Dear colleague,

If a gas species $s$ is left out of an ideal-gas equilibrium calculation, the multipliers of that truncated calculation give an estimate $m$ of its missing amount, and the computed Gibbs energy is too high by $RTm$ to leading order. The problems below prove both statements, fix the condition under which they hold, and apply them to SiF$_3$ left out of a silicon--fluorine gas at 1400~K.

\section*{Conventions}

Temperature $T$, pressure $P$ and the amounts $b_i$ of the elements are fixed. The gas is ideal, and no condensed phase is present. Species $j$ has amount $n_j$, mole fraction $y_j$ and molar standard Gibbs energy $g_j$ at the standard pressure $p^\circ$. One molecule of $j$ contains $a_{ij}$ atoms of element $i$. The Gibbs energy is
\begin{equation}
G=\sum_j n_j\left[g_j+RT\ln\frac{y_jP}{p^\circ}\right],\qquad \sum_j a_{ij}n_j=b_i .
\label{eq:G}
\end{equation}
The truncated calculation keeps every species except $s$. Its equilibrium amounts $\bar n_j$ are all positive, their sum is $N$, and $\bar y_j=\bar n_j/N$. Its minimum Gibbs energy is $G_0$. From here on, sums over $j$ run over the kept species, and $s$ is written separately. I assume that $s$ can be formed from kept species by a balanced reaction with coefficients $\nu_j$,
\begin{equation}
\sum_j\nu_j a_{ij}=a_{is}\quad\text{for every element } i .
\label{eq:reaction}
\end{equation}
A negative $\nu_j$ marks a by-product. The lowering caused by restoring $s$ is $D=G_0-G_{\min}$, where $G_{\min}$ is the minimum with $s$ included.

\section*{Problem 1: the estimate}

Find the amount of $s$ that the truncated solution predicts.

\textbf{Solution.} When $G$ is differentiated with respect to one amount, the derivatives of the logarithms, each multiplied by its amount $n_j$, add up to zero, because the mole fractions sum to one. The chemical potential is therefore
\begin{equation}
\mu_j=\frac{\partial G}{\partial n_j}=g_j+RT\ln\frac{y_jP}{p^\circ}.
\label{eq:mu}
\end{equation}
With multipliers $RT\,L_i$ for the element balances, the truncated minimum satisfies
\begin{equation}
\frac{g_j}{RT}+\ln\frac{\bar y_jP}{p^\circ}=\sum_i a_{ij}L_i .
\label{eq:L}
\end{equation}
In the full equilibrium, $s$ obeys a condition of the same form. If the multipliers and the total amount are held at their truncated values, that condition gives $n_s=m$ with
\begin{equation}
m=N\,\frac{p^\circ}{P}\exp\left(\sum_i a_{is}L_i-\frac{g_s}{RT}\right),\qquad \varepsilon=\frac mN .
\label{eq:m}
\end{equation}
By (\ref{eq:reaction}), $\sum_i a_{is}L_i=\sum_j\nu_j\bar\mu_j/RT$, where $\bar\mu_j$ is the truncated chemical potential.

\section*{Problem 2: an identity for the Gibbs energy}

Let a trial composition contain amounts $n_j$ of the kept species and an amount $x$ of $s$, with the same element totals $b_i$. Express its Gibbs energy relative to $G_0$.

\textbf{Solution.} Multiplying (\ref{eq:L}) by $\bar n_j$ and summing gives $G_0=RT\sum_i b_iL_i$. The trial composition has the same $b_i$, so
\begin{equation}
\frac{G_0}{RT}=\sum_j n_j\sum_i a_{ij}L_i+x\sum_i a_{is}L_i .
\end{equation}
Equation (\ref{eq:L}) replaces $g_j/RT+\ln(P/p^\circ)$ by $\sum_i a_{ij}L_i-\ln\bar y_j$. Equation (\ref{eq:m}) replaces the corresponding expression for $s$ by $\sum_i a_{is}L_i-\ln\varepsilon$. Subtraction leaves
\begin{equation}
\frac{G-G_0}{RT}=\sum_j n_j\ln\frac{y_j}{\bar y_j}+x\ln\frac{y_s}{\varepsilon}.
\label{eq:identity}
\end{equation}
No expansion has been made, so $x$ need not be small here.

\section*{Problem 3: the lowering is at least this large}

Suppose that $\nu_jm\le\bar n_j$ for every kept species. Use the reaction (\ref{eq:reaction}) to find a lower bound on $D$.

\textbf{Solution.} Form the amount $m$ of $s$ by the reaction. The trial amounts are $n_j=\bar n_j-\nu_jm$ and $x=m$, and the new total is
\begin{equation}
M=N+m\left(1-\sum_j\nu_j\right).
\end{equation}
Now $y_s/\varepsilon=N/M$ and $y_j/\bar y_j=(n_j/\bar n_j)(N/M)$. Identity (\ref{eq:identity}) becomes
\begin{equation}
\frac{G-G_0}{RT}=\sum_j n_j\ln\frac{n_j}{\bar n_j}-M\ln\frac MN .
\label{eq:trial}
\end{equation}
The inequality $\ln z\le z-1$ bounds both parts:
\begin{equation}
n_j\ln\frac{n_j}{\bar n_j}\le-\nu_jm+\frac{\nu_j^2m^2}{\bar n_j},\qquad
-M\ln\frac MN\le N-M .
\end{equation}
In the sum, the terms linear in $m$ combine to $-m$, whatever the change in the number of molecules. The true minimum lies no higher than the trial value, hence
\begin{equation}
D\ge RTm(1-r),\qquad r=m\sum_j\frac{\nu_j^2}{\bar n_j}.
\label{eq:lower}
\end{equation}

\section*{Problem 4: the lowering is at most this large}

Find an upper bound on $D$ that covers every possible rearrangement of the kept species.

\textbf{Solution.} Choose a conserved count $w_j=\sum_i\theta_ia_{ij}$ that is positive for every species, including $s$. The number of atoms per molecule, with every $\theta_i=1$, is one such choice. The total $B=\sum_i\theta_ib_i$ is the same for all allowed compositions. Define $c>0$ by
\begin{equation}
\sum_j q_j+q_s=1,\qquad q_j=\bar y_je^{-cw_j},\qquad q_s=\varepsilon e^{-cw_s}.
\label{eq:c}
\end{equation}
The sum falls steadily from $1+\varepsilon$ at $c=0$ towards zero, so there is one such $c$. For a composition with total amount $M$, identity (\ref{eq:identity}) reads
\begin{equation}
\frac{G-G_0}{RT}=MS-cB,\qquad S=\sum_j y_j\ln\frac{y_j}{q_j}+y_s\ln\frac{y_s}{q_s}.
\label{eq:S}
\end{equation}
Gibbs' inequality states that $S\ge0$ for two normalised distributions. Therefore $D\le RT\,cB$.

It remains to bound $c$. Let $w_{\min}$ and $w_{\max}$ be the smallest and largest counts, and let $W=w_{\max}/w_{\min}$. Equation (\ref{eq:c}) gives $1\le(1+\varepsilon)e^{-cw_{\min}}$, so $c\le\varepsilon/w_{\min}$. For positive $z$, $e^{-z}\le1-z+z^2/2$. Applying this to the kept species in (\ref{eq:c}), with $B=N\sum_j\bar y_jw_j$, yields
\begin{equation}
cB\le N\left(\varepsilon+\frac{c^2w_{\max}^2}{2}\right)\le m\left(1+\frac{W^2\varepsilon}{2}\right).
\end{equation}
Together with Problem 3 this encloses the result:
\begin{equation}
1-r\le\frac{D}{RTm}\le1+\frac{W^2m}{2N}.
\label{eq:sandwich}
\end{equation}
Keep the species list and the coefficients $\nu_j$ fixed, and let $m/\bar n_j$ tend to zero for every species that takes part in the chosen reaction. Then $r$ tends to zero. Since $N\ge\bar n_j$, $m/N$ tends to zero as well. The lowering is $D=RTm$ to leading order. One reaction that meets the condition is sufficient, because the upper bound does not refer to a reaction.

If every molecule has the same count $w$, equation (\ref{eq:c}) is solved by $cw=\ln(1+\varepsilon)$, and the upper bound sharpens to
\begin{equation}
D\le NRT\ln(1+\varepsilon).
\label{eq:sharp}
\end{equation}

\section*{Problem 5: the amount itself}

Show that the amount $n_s$ in the full equilibrium approaches $m$ in the same limit.

\textbf{Solution.} At the full minimum, (\ref{eq:S}) gives $MS=cB-D/RT$. The bounds already found yield
\begin{equation}
MS\le m\delta,\qquad \delta=r+\frac{W^2m}{2N}.
\end{equation}
Let $h(u)=u\ln u-u+1$, which is non-negative and vanishes at $u=1$ alone. Because both distributions are normalised, $S$ is the sum of $q\,h(y/q)$ over all species. The term of $s$ therefore satisfies $Mq_sh(y_s/q_s)\le m\delta$.

The conserved count gives $Mw_{\max}\ge B\ge Nw_{\min}$, so $M\ge N/W$. Hence
\begin{equation}
h\left(\frac{y_s}{q_s}\right)\le W\delta\,e^{cw_s}.
\end{equation}
The right side tends to zero, so $y_s/q_s$ tends to one. Since $c$ also tends to zero, $y_s/\varepsilon$ tends to one.

The same estimate gives $S\le W\delta\varepsilon$, which tends to zero. By Pinsker's inequality the mole fractions $y_j$ approach $q_j$, and $q_j$ approaches $\bar y_j$. The total $M=B/(\sum_jy_jw_j+y_sw_s)$ then satisfies $M/N\to1$. With $n_s=My_s$ it follows that $n_s/m\to1$. To leading order, $RTm$ and $RTn_s$ are the same correction.

\section*{Problem 6: SiF$_3$ left out at 1400 K}

A closed model gas at 1400~K and 1~kPa is calculated with SiF$_4$ and SiF$_2$ as its kept species. The element totals give 0.8~mol of SiF$_4$ and 0.2~mol of SiF$_2$. The standard pressure is 100~kPa. The standard Gibbs energies, relative to solid silicon and F$_2$ gas at 1400~K, are assumed to be $-1410$~kJ/mol for SiF$_4$, $-700$~kJ/mol for SiF$_2$ and $-950$~kJ/mol for SiF$_3$. Find the missing amount and the error in $G$, and compare them with the full solution of the model.

\textbf{Solution.} Subscripts 4, 3 and 2 denote the three fluorides. The two equations (\ref{eq:L}) give
\begin{equation}
L_{\mathrm{Si}}=\frac{2\bar\mu_2-\bar\mu_4}{RT},\qquad
L_{\mathrm F}=\frac{\bar\mu_4-\bar\mu_2}{2RT}.
\end{equation}
Here $RT\,L_{\mathrm{Si}}=-78.5$~kJ/mol. Solid silicon has Gibbs energy zero in this convention, so moving silicon from the gas into the solid would raise $G$. The premise of a gas without condensed silicon is consistent.

SiF$_3$ forms by $\frac12\,\mathrm{SiF_4}+\frac12\,\mathrm{SiF_2}\to\mathrm{SiF_3}$. Inserting the multipliers into (\ref{eq:m}) cancels the pressure:
\begin{equation}
m=\sqrt{K\bar n_4\bar n_2},\qquad K=\exp\left(-\frac{2g_3-g_4-g_2}{RT}\right).
\label{eq:mSi}
\end{equation}
The estimate is $m=48.4$~$\mu$mol. The truncated Gibbs energy is $-1330$~kJ, and the leading-order error is $RTm=0.563$~J. These values belong to the model with its assumed Gibbs energies.

For the full solution, let $x$ be the amount of SiF$_3$. Each molecule contains one silicon atom, so the total stays at $N$. The equilibrium condition is
\begin{equation}
x^2=K\left(\bar n_4-\frac x2\right)\left(\bar n_2-\frac x2\right).
\end{equation}
Its positive root that leaves both kept amounts positive is
\begin{equation}
x=\frac{4N\bar y_4\bar y_2}{1+\sqrt{1+4\bar y_4\bar y_2\,(4/K-1)}} .
\label{eq:x}
\end{equation}
In identity (\ref{eq:identity}), the equilibrium condition turns $x\ln(x/m)$ into $\frac x2\ln\left(1-\frac{x}{2\bar n_4}\right)+\frac x2\ln\left(1-\frac{x}{2\bar n_2}\right)$. The lowering becomes
\begin{equation}
D=-RT\left[\bar n_4\ln\left(1-\frac{x}{2\bar n_4}\right)+\bar n_2\ln\left(1-\frac{x}{2\bar n_2}\right)\right].
\label{eq:D}
\end{equation}
This $D$ falls short of $RTm$ by 37.8 parts per million. Bound (\ref{eq:lower}), with $r=m(1/\bar n_4+1/\bar n_2)/4$, allows a shortfall of at most 75.6 parts per million. Bound (\ref{eq:sharp}), with silicon atoms as the conserved count, requires at least 24.2 parts per million. The full solution lies between them.

\section*{Problem 7: when SiF$_2$ is scarcer than SiF$_3$}

Keep 1400~K, 1~kPa, the total of 1~mol and the assumed Gibbs energies, but let the element totals give 1~nmol of SiF$_2$ and the rest SiF$_4$. Repeat the comparison, and find the compositions for which $r$ is at most 1\%.

\textbf{Solution.} Equation (\ref{eq:mSi}) now gives $m=3.82$~nmol. Making this amount would consume $m/2$ of SiF$_2$, which is more than the gas contains. The trial composition of Problem 3 does not exist, and its lower bound does not apply.

Equation (\ref{eq:x}) gives 1.63~nmol of SiF$_3$, which is 0.427 times the estimate. Equation (\ref{eq:D}) gives a lowering of 0.658 times $RTm$. The ratio $m/N$ is 3.82 parts per billion, so a small share of the whole gas does not secure the leading-order result. The amount must be small against the SiF$_2$ from which SiF$_3$ forms.

For this reaction, $\bar n_4+\bar n_2=N$ turns the definition of $r$ into
\begin{equation}
r=\frac14\sqrt{\frac{K}{\bar y_4\bar y_2}} .
\end{equation}
The requirement $r\le\rho$ is therefore
\begin{equation}
\bar y_4\bar y_2\ge\frac{K}{16\rho^2}.
\end{equation}
With $\rho=1\%$, the product of the two truncated mole fractions must be at least 9.14 parts per million in this model. Under that condition, (\ref{eq:lower}) and (\ref{eq:sharp}) ensure that $RTm$ exceeds the true lowering by no more than 1\% of $RTm$.

$\bar n_2$, the truncated amount of SiF$_2$, is varied in the plot, with the temperature held at 1400~K, the total at 1~mol and the assumed Gibbs energies unchanged. Both the lowering $D/(RTm)$ and the amount of SiF$_3$, $n_s/m$, approach one when SiF$_2$ is plentiful and fall away from it when SiF$_2$ is scarce, the amount more strongly than the lowering. The vertical line marks $r=\rho$ with $\rho=1\%$, and the plotted compositions to its right meet the requirement.

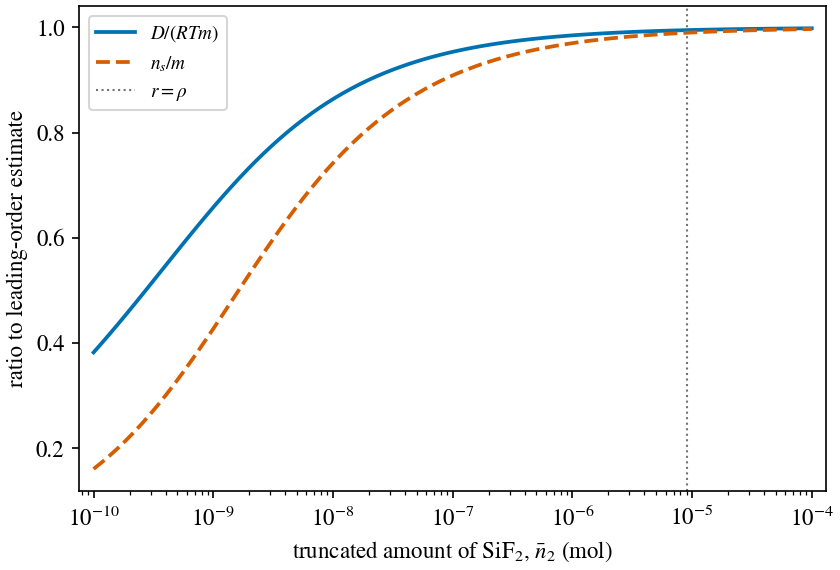

